# Carrier density and velocity along a ballistic channel

## Conventions and premises

I write $q>0$ for the elementary charge, $k$ for Boltzmann's constant and $m$ for the effective mass along the channel. The top of the source barrier is at $x=0$, the drain end at $x=L$. Beyond the top the electron potential energy is $-qV(x)$, with $V(0)=0$ and $V$ rising monotonically. I use

$$w(x)=\frac{qV(x)}{kT},\qquad W=w(L).$$

The premises are a parabolic band, classical motion without scattering, steady state, a potential that depends on $x$ alone, and non-degenerate injection from the source. The superscript in $n^+$ marks the source-injected stream. Carriers injected by the drain are left out of every density, velocity and time below.

My case is a model of a silicon channel with $L=$ 15 nm, $T=$ 300 K and a linear drop $V(x)=V_Dx/L$ with $V_D=$ 0.7 V. For the mass I take an assumed value, $m=$ 0.2 $m_e$, with $m_e$ the free-electron mass. For the sheet density of the injected stream at the barrier top I take, also assumed, $n^+(0)=$ 5 × 10¹⁰ cm⁻². Times, velocities and carrier numbers are therefore the model's. The reduced drop is $W=$ 27.1.

First I check that this density fits the premise of non-degeneracy. For one spin-degenerate valley with isotropic mass $m$, integrating the Boltzmann distribution over the half-plane $k_x>0$ gives

$$n^+(0)=f_0\,\frac{m\,kT}{2\pi\hbar^2},$$

where $f_0$ is the occupancy at the band edge. Here $f_0=$ 0.0463, which is below one tenth.

## First attempt (wrong: the transit time is false)

**I keep this attempt for its error. Its last step does not follow.**

At the barrier top the injected velocities are distributed as $\exp(-mv_0^2/2kT)$ with $v_0>0$. Their mean is

$$v_{\rm inj}=v_T=\frac{\int_0^\infty v_0\,e^{-mv_0^2/2kT}\,dv_0}{\int_0^\infty e^{-mv_0^2/2kT}\,dv_0}=\sqrt{\frac{2kT}{\pi m}}.$$

In the model this is 1.20 × 10⁷ cm/s. The flux per unit width is $F=n^+(0)\,v_T$, and it is the same at every $x$ because no carrier is scattered or turned back.

Then I argued: the injection velocity sets the current, nothing scatters the carriers on the way, so they cross the channel at that velocity, and

$$\tau_{\rm wrong}=\frac{L}{v_{\rm inj}}.$$

This gives 125 fs. **Wrong answer.**

## The symptom

I compare this with the slowest carrier I can inject. In the linear drop the acceleration is constant, so the average velocity over the path is the mean of the initial and final velocities. A carrier that starts with $v_0$ needs

$$t(v_0)=\frac{2L}{v_0+\sqrt{v_0^2+2qV_D/m}}.$$

This falls as $v_0$ grows. Its largest value belongs to a start from rest:

$$t_{\rm rest}=t(0)=\frac{2L}{\sqrt{2qV_D/m}}.$$

In the model $t_{\rm rest}=$ 27.0 fs. My "mean" transit time of 125 fs is longer than the longest individual one. No average can do that.

The contradiction does not depend on the assumed mass, which cancels in the ratio:

$$\frac{\tau_{\rm wrong}}{t_{\rm rest}}=\frac{\sqrt{\pi W}}{2}.$$

This exceeds 1 as soon as $W>4/\pi$, that is, for a linear drop larger than 32.9 mV at this temperature. Below that drop the comparison would not have exposed the error.

## The faulty line

The faulty line is $\tau=L/v_{\rm inj}$. It takes the mean velocity at $x=0$ and applies it to the whole channel. The absence of scattering conserves each carrier's total energy, not its velocity, and the potential drop accelerates it.

The line also makes a hidden statement about density. With $F=n^+(x)\,v(x)$ constant, a constant $v$ means a constant $n^+$. I had silently filled the channel with $n^+(0)L$ carriers per unit width. The flux $F=n^+(0)v_T$ itself was right, since it needs the velocity at the barrier top and nowhere else.

## Mended derivation

### Density

Energy conservation along $x$ reads

$$\tfrac12mv^2=\tfrac12mv_0^2+qV(x).$$

By Liouville's theorem the distribution function is constant along a collision-free trajectory. The transverse motion separates, and its Boltzmann factor integrates to the same constant at every $x$. With a constant $A$,

$$f(x,v)=A\exp\!\left(-\frac{mv^2}{2kT}+w\right),\qquad v>\sqrt{\frac{2qV(x)}{m}}.$$

The lower bound on $v$ comes from $v_0>0$: each injected carrier has gained $qV(x)$ on top of a positive initial kinetic energy, so its kinetic energy at $x$ exceeds $qV(x)$. I set $u=v/\sqrt{2kT/m}$ and integrate:

$$\frac{n^+(x)}{n^+(0)}=\frac{e^{w}\int_{\sqrt w}^{\infty}e^{-u^2}du}{\int_0^\infty e^{-u^2}du}=e^{w}\,\mathrm{erfc}\sqrt w\equiv g(w).$$

The factor $e^w$ alone would suggest that carriers pile up downhill. To see the actual trend I shift the integration variable by $\sqrt w$:

$$g(w)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-s^2-2s\sqrt w}\,ds.$$

The integrand falls with $w$ at every $s>0$, so $g$ decreases from $g(0)=1$. The stream thins out as it accelerates.

### Velocity

The flux integral contains

$$e^w\int_{\sqrt w}^\infty u\,e^{-u^2}du=\frac12,$$

which is independent of $w$, as continuity requires. Dividing the flux by the density gives

$$v(x)=\frac{F}{n^+(x)}=\frac{v_T}{e^{w}\,\mathrm{erfc}\sqrt w}.$$

For $w\to\infty$, $g(w)\to1/\sqrt{\pi w}$, and hence

$$v(x)\to v_T\sqrt{\pi w}=\sqrt{\frac{2qV(x)}{m}}.$$

This is the velocity of a carrier that fell from rest. At the drain end of the model $v(L)=$ 1.13 × 10⁸ cm/s, which is 1.8 % above that limiting form. The sign is right, because every carrier injected with $v_0>0$ is faster than one that started from rest.

### Transit time

The mean transit time of the stream is the number of carriers under way divided by the flux:

$$\tau=\frac1F\int_0^L n^+(x)\,dx=\int_0^L\frac{dx}{v(x)}.$$

I want to be sure that this is an average over carriers. At fixed $x$, energy conservation gives $v\,dv=v_0\,dv_0$. Writing $f_0(v_0)=f(0,v_0)$ and exchanging the order of integration, I get

$$\int_0^L n^+dx=\int_0^\infty f_0(v_0)\,v_0\left[\int_0^L\frac{dx}{v(x;v_0)}\right]dv_0=\int_0^\infty f_0(v_0)\,v_0\,t(v_0)\,dv_0.$$

So $\tau$ is the average of $t(v_0)$ with the injected flux as weight. It must lie below $t_{\rm rest}$.

For the linear drop $dx=L\,dw/W$, and

$$\tau=\frac{L}{v_TW}\int_0^W e^{w}\,\mathrm{erfc}\sqrt w\,dw.$$

The derivative of $e^w\,\mathrm{erfc}\sqrt w$ is $e^w\,\mathrm{erfc}\sqrt w-1/\sqrt{\pi w}$. Adding $2\sqrt{w/\pi}$ cancels the second term, which supplies the antiderivative. Therefore

$$\boxed{\tau=\frac{L}{v_T}\,\frac{2\sqrt{W/\pi}-1+e^{W}\mathrm{erfc}\sqrt W}{W}}$$

In the model $\tau=$ 22.9 fs.

### Checks

**Carrier by carrier.** With $u=v_0/\sqrt{2kT/m}$ the flux-weighted average is

$$\tau=\frac{2L}{\sqrt{2kT/m}}\int_0^\infty\frac{2u\,e^{-u^2}}{u+\sqrt{u^2+W}}\,du.$$

Numerical integration gives 22.9 fs, in agreement with the closed form. This route uses neither $n^+(x)$ nor $v(x)$.

**No drop.** For $W\to0$ the fraction in the boxed result tends to 1 and $\tau\to L/v_T$. The line I had used belongs to a flat channel.

**Large drop.** For $W\to\infty$ the term $2\sqrt{W/\pi}$ dominates and $\tau/t_{\rm rest}\to1$. At finite $W>0$ the remainder $-1+g(W)$ is negative, so $\tau<t_{\rm rest}$. The symptom is gone.

The mended $\tau$ stays below $t_{\rm rest}$ at every drop shown, whereas the constant $\tau_{\rm wrong}=L/v_{\rm inj}$ lies above $t_{\rm rest}$ once $V_D$ exceeds 32.9 mV. The three times are plotted against $V_D$ for the linear drop, with $L=$ 15 nm, $T=$ 300 K and $m=$ 0.2 $m_e$ held fixed. Towards small drops $\tau$ approaches the wrong line, and towards large drops it approaches $t_{\rm rest}$.

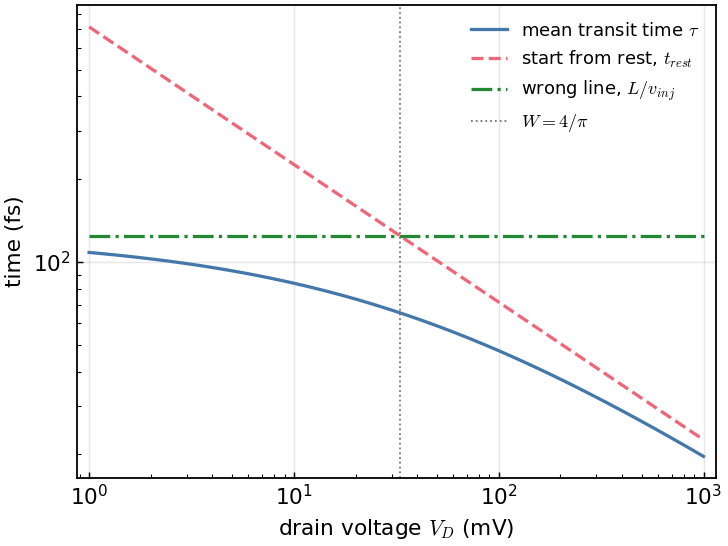

## Profile along the channel

The time to reach $x$ follows from the same antiderivative:

$$t(x)=\frac{L}{v_TW}\left[2\sqrt{\frac{w}{\pi}}-1+g(w)\right],\qquad w=\frac{Wx}{L}.$$

| $x/L$ | $w$ | $n^+(x)/n^+(0)$ | $v(x)$ (cm/s) | $t(x)$ (fs) |
|---|---|---|---|---|
| 0 | 0 | 1 | 1.20 × 10⁷ | 0 |
| 1/10 | 2.71 | 0.299 | 4.02 × 10⁷ | 5.32 |
| 1/4 | 6.77 | 0.203 | 5.91 × 10⁷ | 9.85 |
| 1/2 | 13.5 | 0.148 | 8.12 × 10⁷ | 15.2 |
| 1 | 27.1 | 0.107 | 1.13 × 10⁸ | 22.9 |

The first quarter of the length takes 43.0 % of the transit time, more than its share of the length, because the carriers are slowest there.

## Size of the error

The ratio of the two answers is

$$\frac{\tau_{\rm wrong}}{\tau}=\frac{W}{2\sqrt{W/\pi}-1+e^W\mathrm{erfc}\sqrt W}.$$

For my case it is 5.44: I had 125 fs in place of 22.9 fs. Neither $L$ nor $m$ enters this ratio, so it does not rest on the assumed mass. It is the reciprocal of the mean of $g$ over $0\le w\le W$. Since $g$ decreases, the ratio grows with the drop.

The same factor appears in the stored charge. Per centimetre of width the wrong line puts $n^+(0)L=$ 7.50 × 10⁴ source-injected electrons in the channel. The mended count is $F\tau=$ 1.38 × 10⁴. The current per unit width, $qF=$ 9.64 A/m, is the same in both versions.

Replacing $v_{\rm inj}$ by the drain-end velocity would not repair the line either. Since $v_T\le v(x)\le v(L)$,

$$\frac{L}{v(L)}\le\tau\le\frac{L}{v_T},$$

and the lower bound is 13.3 fs. The time between these bounds comes from the integral over the profile.